Dear colleague,

This worked problem leads from a single tunnelling orbit to the energy-resolved and thermal rate coefficients of a model of $\mathrm{OH+H_2\to H_2O+H}$ at interstellar temperatures. Its barrier, frequencies and collision radius are assumed, so every result I give you belongs to the model and not to the real molecules.

## The problem

The reactants have masses of 17 amu and 2 amu, with reduced mass $\mu$. With the centre of mass removed, four atoms have nine coordinates. I divide them into one reaction coordinate $x$, six transverse vibrations, and two angles for the direction of the line of centres.

**Reaction coordinate.** The motion along $x$ has mass $\mu$ and meets the symmetric Eckart barrier

$$V(x)=\frac{V_0}{\cosh^2(x/a)},\qquad \omega_b=\sqrt{\frac{2V_0}{\mu a^2}},$$

where $\omega_b$ is the magnitude of the imaginary frequency at the top. I assume $V_0$ = 250 meV and $\hbar\omega_b$ = 150 meV. A passage through the barrier counts as a reaction.

**Transverse modes.** The six vibrations are harmonic, are uncoupled from $x$, and keep their frequencies $\omega_j$ along the whole path. The separated reactants thus carry the same six oscillators in place of their own rotations and vibrations. The assumed quanta $\hbar\omega_j$ are 450 meV and 400 meV for two stretches, and 60 meV for each of four bends. Electronic and nuclear-spin degeneracies are set to one.

**Orbital rotation.** The partial wave $l$ reacts as the wave $l=0$ does at an energy lower by $B\,l(l+1)$, with $B=\hbar^2/(2\mu R^2)$ and an assumed radius $R$ = 2 Å. I treat $l$ as continuous.

**Conventions.** The total energy $E$ is measured from $V(\pm\infty)$ with the oscillators at their potential minima. The zero-point energy is $E_z=\frac12\sum_j\hbar\omega_j$, and $E_c=E-E_z$ is the energy above the reactant ground level. The cumulative reaction probability is the sum of the reaction probabilities of all open channels. I write it $N_0(E)$ for $l=0$ and $N(E)$ for all partial waves together. The temperature is $T$, and $\beta=1/(k_BT)$.

**Starting formula.** In imaginary time the motion along $x$ takes place in the inverted potential $-V(x)$. At an energy $0<\varepsilon<V_0$ it is a periodic orbit between the turning points $x_\pm$, the instanton, with action and period

$$W(\varepsilon)=2\int_{x_-}^{x_+}\sqrt{2\mu\,[V(x)-\varepsilon]}\;dx,\qquad \tau(\varepsilon)=-\frac{dW}{d\varepsilon}.\tag{1}$$

In one period the two independent small displacements of mode $j$ are multiplied by $e^{\pm u_j}$, which defines the stability parameter $u_j>0$. My semiclassical premise is Miller's sum over $r$ traversals of this orbit, for $0<E<V_0$:

$$N_0(E)=\sum_{r=1}^{\infty}(-1)^{r-1}e^{-rW(E)/\hbar}\prod_j\frac{1}{2\sinh(ru_j/2)}.\tag{2}$$

**Tasks.**

1. Find the action and period of the instanton.
2. Turn (2) into a sum over shifted energies, and establish what that sum means for this separable model.
3. Find $N_0$, $N$ and the rate coefficient $k(E)$ at $E_c$ = 2, 10, 30 and 90 meV.
4. Find $k(T)$ at 10, 30 and 100 K.
5. Recover $N_0(E)$ from the thermal instanton rate by a stationary-phase inverse Laplace transform.

## Solution

### 1. The orbit

Differentiate the action in (1) and substitute $s=\sinh(x/a)$. The period becomes an integral between the two zeros of the radicand:

$$\tau=a\sqrt{2\mu}\int\frac{ds}{\sqrt{V_0-\varepsilon-\varepsilon s^2}}=\pi a\sqrt{\frac{2\mu}{\varepsilon}}=\frac{\hbar}{2\sqrt{\varepsilon\,\varepsilon_s}},\qquad \varepsilon_s=\frac{\hbar^2}{8\pi^2\mu a^2}.\tag{3}$$

The orbit shrinks to a point at the barrier top, so $W(V_0)=0$. Integrating $-\tau$ from there gives

$$\frac{W(\varepsilon)}{\hbar}=A-z,\qquad A=\sqrt{\frac{V_0}{\varepsilon_s}}=\frac{4\pi V_0}{\hbar\omega_b},\qquad z=\sqrt{\frac{\varepsilon}{\varepsilon_s}}.\tag{4}$$

I continue (4) as it stands to $\varepsilon>V_0$, where $W$ is negative. A channel with $\varepsilon<0$ is closed and contributes nothing.

The data give $\mu$ = 1.79 amu, $a$ = 0.228 Å, $\varepsilon_s$ = 0.570 meV, $A$ = 20.94, $B$ = 0.292 meV and $E_z$ = 545 meV. The period is $2\pi/\omega_b$ = 27.6 fs at the barrier top and lengthens to 138 fs at $\varepsilon$ = 10 meV.

### 2. The shifted-energy sum

Each hyperbolic factor in (2) is a geometric series:

$$\frac{1}{2\sinh(ru_j/2)}=\frac{e^{-ru_j/2}}{1-e^{-ru_j}}=\sum_{n_j=0}^{\infty}e^{-r(n_j+1/2)u_j}.$$

Write $\mathbf n$ for the set of six integers $n_j$. Since $W$ and all $u_j$ are positive, the multiple series converges absolutely, and I may sum over $r$ first. That sum is again geometric:

$$N_0=\sum_{\mathbf n}\sum_{r=1}^\infty(-1)^{r-1}e^{-rX_{\mathbf n}}=\sum_{\mathbf n}\frac{1}{1+e^{X_{\mathbf n}}},\qquad X_{\mathbf n}=\frac{W(E)}{\hbar}+\sum_j\left(n_j+\tfrac12\right)u_j.\tag{5}$$

By (1), $W(E-\delta)=W(E)+\tau\delta$ to first order in $\delta$. With $\delta=\sum_j(n_j+\frac12)\hbar u_j/\tau$, the exponent $X_{\mathbf n}$ is therefore the tangent approximation to $W(E-\delta)/\hbar$. Putting the action itself in place of its tangent gives the shifted-energy sum

$$\boxed{N_0(E)=\sum_{\mathbf n}\frac{1}{1+e^{W(E_{\mathbf n})/\hbar}},\qquad E_{\mathbf n}=E-\sum_j\left(n_j+\tfrac12\right)\frac{\hbar u_j}{\tau}.}\tag{6}$$

The exponents of (5) and (6) agree to first order in the shift. For our separable model I can decide between them by an independent argument.

In imaginary time a transverse displacement obeys $\ddot q_j=\omega_j^2q_j$, so $u_j=\omega_j\tau$. The period cancels from the shift, which leaves

$$E_{\mathbf n}=E-\sum_j\left(n_j+\tfrac12\right)\hbar\omega_j=E_c-\sum_jn_j\hbar\omega_j.$$

This is the energy that remains for the motion along $x$ when the oscillators are in the state $\mathbf n$. Because the Hamiltonian is a sum of commuting parts, each $n_j$ is conserved, and the wave in channel $\mathbf n$ solves the one-dimensional scattering problem at the energy $E_{\mathbf n}$. If $P$ is the transmission probability of that problem, then

$$N_0(E)=\sum_{\mathbf n}P(E_{\mathbf n})\tag{7}$$

holds exactly, at any total energy. Applying (2) to the one-dimensional problem, which has no hyperbolic factors, gives

$$P(\varepsilon)=\frac{1}{1+e^{W(\varepsilon)/\hbar}}=\frac{1}{1+e^{A-z}}.\tag{8}$$

Equations (7) and (8) together are (6). For our separable model with harmonic transverse modes, the shifted sum thus has the exact channel structure, and its approximation lies in the semiclassical form of $P$. To measure that approximation in part 4, I use Eckart's solution of the Schrödinger equation for this barrier, valid for $A>\pi$:

$$P_q(\varepsilon)=\frac{\sinh^2(z/2)}{\sinh^2(z/2)+\cosh^2\!\left(\frac12\sqrt{A^2-\pi^2}\right)}.\tag{9}$$

With our data $E_z$ exceeds $V_0$, so no instanton exists at the total energy of any collision. The shifted energies of the open channels in task 3 all lie below $V_0$, where the orbit does exist. If you continue (5) above the barrier by means of (3) and (4), its exponent differs from that of (6) by

$$X_{\mathbf n}-\frac{W(E_{\mathbf n})}{\hbar}=-\frac{\left(\sqrt E-\sqrt{E_{\mathbf n}}\right)^2}{2\sqrt{E\,\varepsilon_s}}.$$

The difference is negative, so the tangent form overestimates each open-channel term. At $E_c$ = 10 meV it gives the ground channel an exponent of 5.06 instead of 16.8, and a probability too large by a factor of 1.2 × 10⁵. I use (6) from here on.

### 3. Rate coefficients at fixed energy

The wave $l$ has degeneracy $2l+1$. With $\eta=B\,l(l+1)$ we have $(2l+1)\,dl=d\eta/B$, and the sum over partial waves becomes

$$N(E)=\frac1B\int_0^\infty N_0(E-\eta)\,d\eta=\frac1B\sum_{\mathbf n}I(E_{\mathbf n}),\qquad I(\varepsilon)=\int_0^\varepsilon P(\varepsilon')\,d\varepsilon'.\tag{10}$$

Both $I$ and $B$ are energies, so $N$ is a pure number. I evaluate $I$ by quadrature of (8). For a check by hand, replace $P$ by $e^{-W/\hbar}$ and use $d\varepsilon=2\varepsilon_s z\,dz$:

$$I(\varepsilon)\approx2\varepsilon_s\,e^{-A}\left[(z-1)e^z+1\right].\tag{11}$$

The replacement multiplies the integrand by $1+e^{-W/\hbar}$, which is largest at the upper limit. The relative error of (11) is therefore below $e^{-W(\varepsilon)/\hbar}$.

To turn $N$ into a rate, suppose that all reactant states in an interval $dE$ have the same occupation $f$. In one channel, the states approaching the barrier with speed $v$ have the density $1/(2\pi\hbar v)$ per unit length and energy. They carry the flux $f\,dE/(2\pi\hbar)$, whatever their speed, so the reactive flux of all channels is $fN\,dE/(2\pi\hbar)$.

A volume $\Omega$ holds the population $f\,\Omega\rho\,dE$, where $\rho$ is the density of reactant states per unit energy and volume. Flux divided by population is the reaction rate of one pair, $k/\Omega$. Hence

$$\boxed{k(E)=\frac{N(E)}{2\pi\hbar\,\rho(E)}.}\tag{12}$$

Free relative motion with momentum $p=\sqrt{2\mu\varepsilon}$ has $4\pi p^2dp/(2\pi\hbar)^3$ states per unit volume. Adding the open oscillator levels gives

$$\rho(E)=\sum_{\mathbf n}\frac{\mu\sqrt{2\mu E_{\mathbf n}}}{2\pi^2\hbar^3}.\tag{13}$$

Take $E_c$ = 10 meV, where the ground channel is the single open one. Here $z$ = 4.19, $W/\hbar$ = 16.8 and $N_0=P$ = 5.29 × 10⁻⁸. The quadrature gives $I$ = 1.93 × 10⁻⁷ meV, and division by $B$ gives $N$ = 6.61 × 10⁻⁷.

The density of states is $\rho$ = 6.35 × 10²² meV⁻¹ cm⁻³. Multiplying by $2\pi\hbar$ = 4.14 × 10⁻¹² meV s gives 2.62 × 10¹¹ s cm⁻³. The quotient (12) is then $k(E)$ = 2.52 × 10⁻¹⁸ cm³ s⁻¹.

You can read this result as a speed times a cross section. With one open channel, (10), (12) and (13) reduce to

$$k(E)=v\,\sigma,\qquad v=\sqrt{\frac{2E_c}{\mu}},\qquad \sigma=\pi R^2\,\frac{I(E_c)}{E_c}.$$

The cross section is the geometric area times the mean of $P$ between zero and $E_c$. In our example $v$ = 1.04 × 10⁵ cm s⁻¹ and $\sigma$ = 2.43 × 10⁻²³ cm², and their product is the same $k(E)$.

The three lower energies lie below the bending quantum and have one term each. At 90 meV the four channels with one bending quantum are open as well, each with $E_{\mathbf n}$ = 30 meV. The results are:

| $E_c$ (meV) | $W(E_c)/\hbar$ | $N_0$ | $N$ | $\rho$ (meV⁻¹ cm⁻³) | $k(E)$ (cm³ s⁻¹) |
|---|---|---|---|---|---|
| 2 | 19.1 | 5.22 × 10⁻⁹ | 2.09 × 10⁻⁸ | 2.84 × 10²² | 1.78 × 10⁻¹⁹ |
| 10 | 16.8 | 5.29 × 10⁻⁸ | 6.61 × 10⁻⁷ | 6.35 × 10²² | 2.52 × 10⁻¹⁸ |
| 30 | 13.7 | 1.14 × 10⁻⁶ | 2.77 × 10⁻⁵ | 1.10 × 10²³ | 6.10 × 10⁻¹⁷ |
| 90 | 8.38 | 2.34 × 10⁻⁴ | 0.0105 | 6.30 × 10²³ | 4.03 × 10⁻¹⁵ |

In the last row the excited channels hold 69.8 % of the reactant states but supply 1.1 % of $N$, because energy stored in a bend is withheld from the tunnelling coordinate. Model reactants prepared in their ground level at the same total energy would have $v\sigma$ = 1.32 × 10⁻¹⁴ cm³ s⁻¹, larger than the microcanonical value by a factor of 3.27.

The microcanonical $k(E)$ of (12) is compared in the figure with $v\sigma$ for ground-level reactants at the same total energy, for $V_0$ = 250 meV and $\hbar\omega_b$ = 150 meV. The two coincide up to the bending quantum of 60 meV. There four channels open that add much to $\rho$ and little to $N$, so $k(E)$ dips before it rises again, while $v\sigma$ keeps growing smoothly.

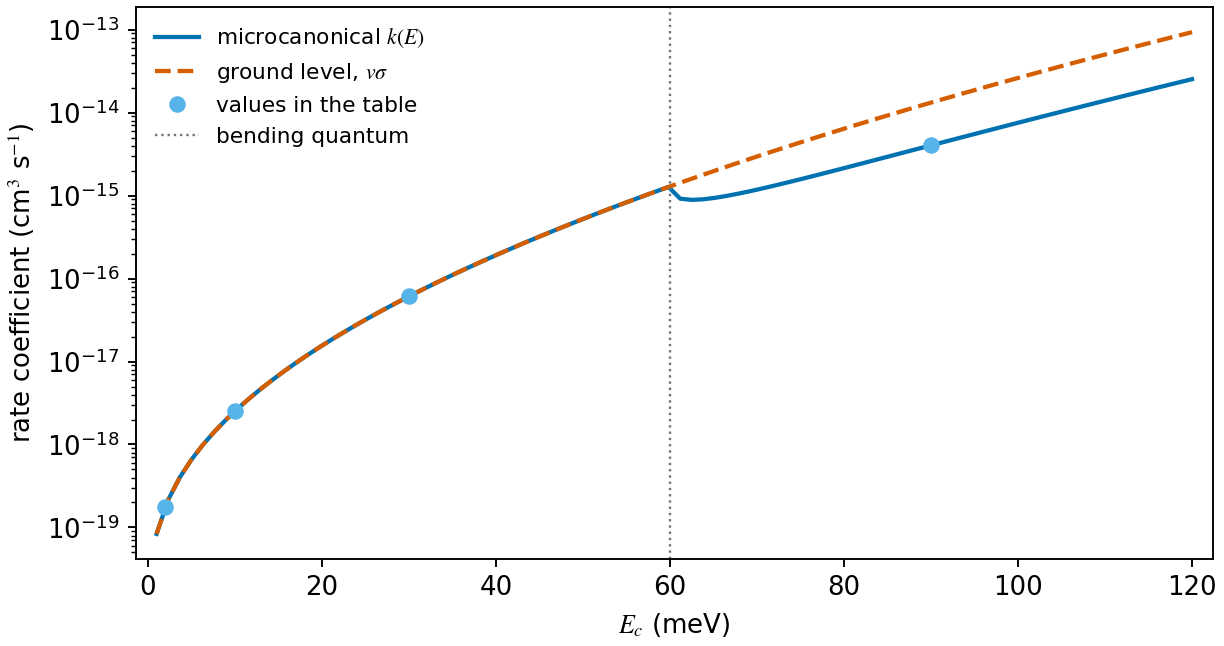

### 4. Thermal rate coefficients

In thermal equilibrium, average (12) with the weight $\rho\,e^{-\beta E}/Z_r$, where $Z_r$ is the reactant partition function per unit volume. The density of states cancels:

$$k(T)\,Z_r=\frac{1}{2\pi\hbar}\int_0^\infty N(E)\,e^{-\beta E}\,dE.\tag{14}$$

Each energy shift in (7) comes out of this Laplace transform as a Boltzmann factor, and the integral over $\eta$ in (10) supplies $1/(\beta B)$. Therefore

$$k(T)\,Z_r=\frac{Z_\perp G}{2\pi\hbar\,\beta B},\qquad Z_\perp=\prod_j\frac{1}{2\sinh(\beta\hbar\omega_j/2)},\qquad G=\int_0^\infty P(\varepsilon)\,e^{-\beta\varepsilon}d\varepsilon.\tag{15}$$

The transform of (13) is $Z_r=Z_\perp\,[\mu/(2\pi\hbar^2\beta)]^{3/2}$. The factor $Z_\perp$ cancels because the model has the same oscillators in the reactants and at the barrier. Inserting $B$ leaves

$$k(T)=\pi R^2\,\bar v\,\beta G,\qquad \bar v=\sqrt{\frac{8}{\pi\mu\beta}}.\tag{16}$$

With $t=\sqrt{\beta\varepsilon}$ and $y=1/(2\sqrt{\beta\varepsilon_s})$ we have $z=2yt$, and the dimensionless thermal transmission is

$$\beta G=\int_0^\infty\frac{2t\,e^{-t^2}\,dt}{1+e^{A-2yt}}\approx e^{-A}\left[1+\sqrt\pi\,y\,e^{y^2}(1+\operatorname{erf}y)\right].\tag{17}$$

The closed form follows by dropping the 1 in the denominator and completing the square. At our three temperatures it agrees with the quadrature to within one part in a thousand.

The thermal instanton rate results when $P$ is replaced by $e^{-W/\hbar}$ and $G$ is evaluated by steepest descent. The exponent $-\beta\varepsilon-W/\hbar$ is stationary at the energy $\varepsilon_*$ where $\tau(\varepsilon_*)=\beta\hbar$. By (3),

$$\varepsilon_*=\frac{1}{4\beta^2\varepsilon_s}=V_0\left(\frac{T}{T_c}\right)^2,\qquad T_c=\frac{\hbar\omega_b}{2\pi k_B}.$$

The orbit exists below the crossover temperature $T_c$ = 277 K, and so at all three of our temperatures. On this orbit $u_j=\beta\hbar\omega_j$, so $Z_\perp$ is the product of hyperbolic factors in the $r=1$ term of (2). With $W''=\hbar/(4\sqrt{\varepsilon_s\varepsilon^3})$, the Gaussian integral gives

$$G_{\rm inst}=\sqrt{\frac{2\pi\hbar}{W''(\varepsilon_*)}}\;e^{-\beta\varepsilon_*-W(\varepsilon_*)/\hbar}=\frac{2\sqrt\pi\,y}{\beta}\,e^{y^2-A}.\tag{18}$$

At 30 K we have $y$ = 1.06, and the quadrature in (17) gives $\beta G$ = 9.59 × 10⁻⁹. The area is $\pi R^2$ = 1.26 × 10⁻¹⁵ cm² and the mean speed is $\bar v$ = 5.96 × 10⁴ cm s⁻¹. Their product (16) is $k(T)$ = 7.18 × 10⁻¹⁹ cm³ s⁻¹.

In the table, $k$ comes from the quadrature, $k_{\rm inst}$ from (18), and $k_q$ from using (9) for $P$ in $G$.

| $T$ (K) | $\varepsilon_*$ (meV) | $\beta G$ | $k$ (cm³ s⁻¹) | $k_{\rm inst}/k$ | $k_q/k$ |
|---|---|---|---|---|---|
| 10 | 0.326 | 2.86 × 10⁻⁹ | 1.24 × 10⁻¹⁹ | 0.891 | 0.70 |
| 30 | 2.93 | 9.59 × 10⁻⁹ | 7.18 × 10⁻¹⁹ | 0.981 | 1.08 |
| 100 | 32.6 | 2.42 × 10⁻⁷ | 3.31 × 10⁻¹⁷ | 1.000 | 1.26 |

At each of these temperatures the shifted sum reproduces the rate from the quantum transmission (9) to within a factor of two. The rate falls by a factor of 268 between 100 K and 10 K. A classical step at $V_0$ in place of $P$ would give $\beta G=e^{-\beta V_0}$, so at 100 K the tunnelling rate exceeds the classical one by a factor of 9.6 × 10⁵.

### 5. Back from temperature to energy

By (15), the Laplace transform of $N_0$ is $2\pi\hbar\,\beta B\,kZ_r=Z_\perp G$. Insert the instanton form (18), expand $Z_\perp$ into its Boltzmann factors, and invert term by term along a line parallel to the imaginary axis with $\operatorname{Re}\beta>0$:

$$N_0(E)\approx\sum_{\mathbf n}\frac{1}{2\pi i}\int\sqrt{\frac{2\pi\hbar}{W''(\varepsilon_*)}}\;e^{\phi_{\mathbf n}(\beta)}\,d\beta,\qquad \phi_{\mathbf n}=\beta(E_{\mathbf n}-\varepsilon_*)-\frac{W(\varepsilon_*)}{\hbar}.$$

For $E_{\mathbf n}<0$ the contour closes to the right, where $G_{\rm inst}$ is analytic and decays, and the term vanishes. For an open channel I apply stationary phase to $\phi_{\mathbf n}$ and hold the square root at its saddle-point value.

The terms in $d\varepsilon_*/d\beta$ cancel from the first derivative because $W'(\varepsilon_*)=-\beta\hbar$. Differentiating that same relation gives $d\varepsilon_*/d\beta=-\hbar/W''$. Thus

$$\phi_{\mathbf n}'=E_{\mathbf n}-\varepsilon_*,\qquad \phi_{\mathbf n}''=\frac{\hbar}{W''}>0.$$

Each channel selects the temperature whose instanton has the energy $E_{\mathbf n}$, and there $\phi_{\mathbf n}=-W(E_{\mathbf n})/\hbar$. The Gaussian integral along the imaginary direction contributes $(2\pi\phi_{\mathbf n}'')^{-1/2}=\sqrt{W''/(2\pi\hbar)}$, which cancels the square root in front. What remains is

$$\boxed{N_0(E)\approx\sum_{\mathbf n\ \rm open}e^{-W(E_{\mathbf n})/\hbar}.}\tag{19}$$

Each term of (19) is the corresponding term of (6) multiplied by $1+e^{-W(E_{\mathbf n})/\hbar}$. The two routes are therefore equivalent under the condition that $W(E_{\mathbf n})\gg\hbar$ in every open channel. Among our four energies the factor is largest for the ground channel at 90 meV, where it exceeds one by 2.3 × 10⁻⁴.

Integrating (19) over the partial waves gives (10) with the closed form (11) for $I$. At 90 meV, equation (12) then gives you $k(E)$ = 4.0276 × 10⁻¹⁵ cm³ s⁻¹ from the inverted thermal instanton rate, against 4.0271 × 10⁻¹⁵ cm³ s⁻¹ from the shifted-energy sum.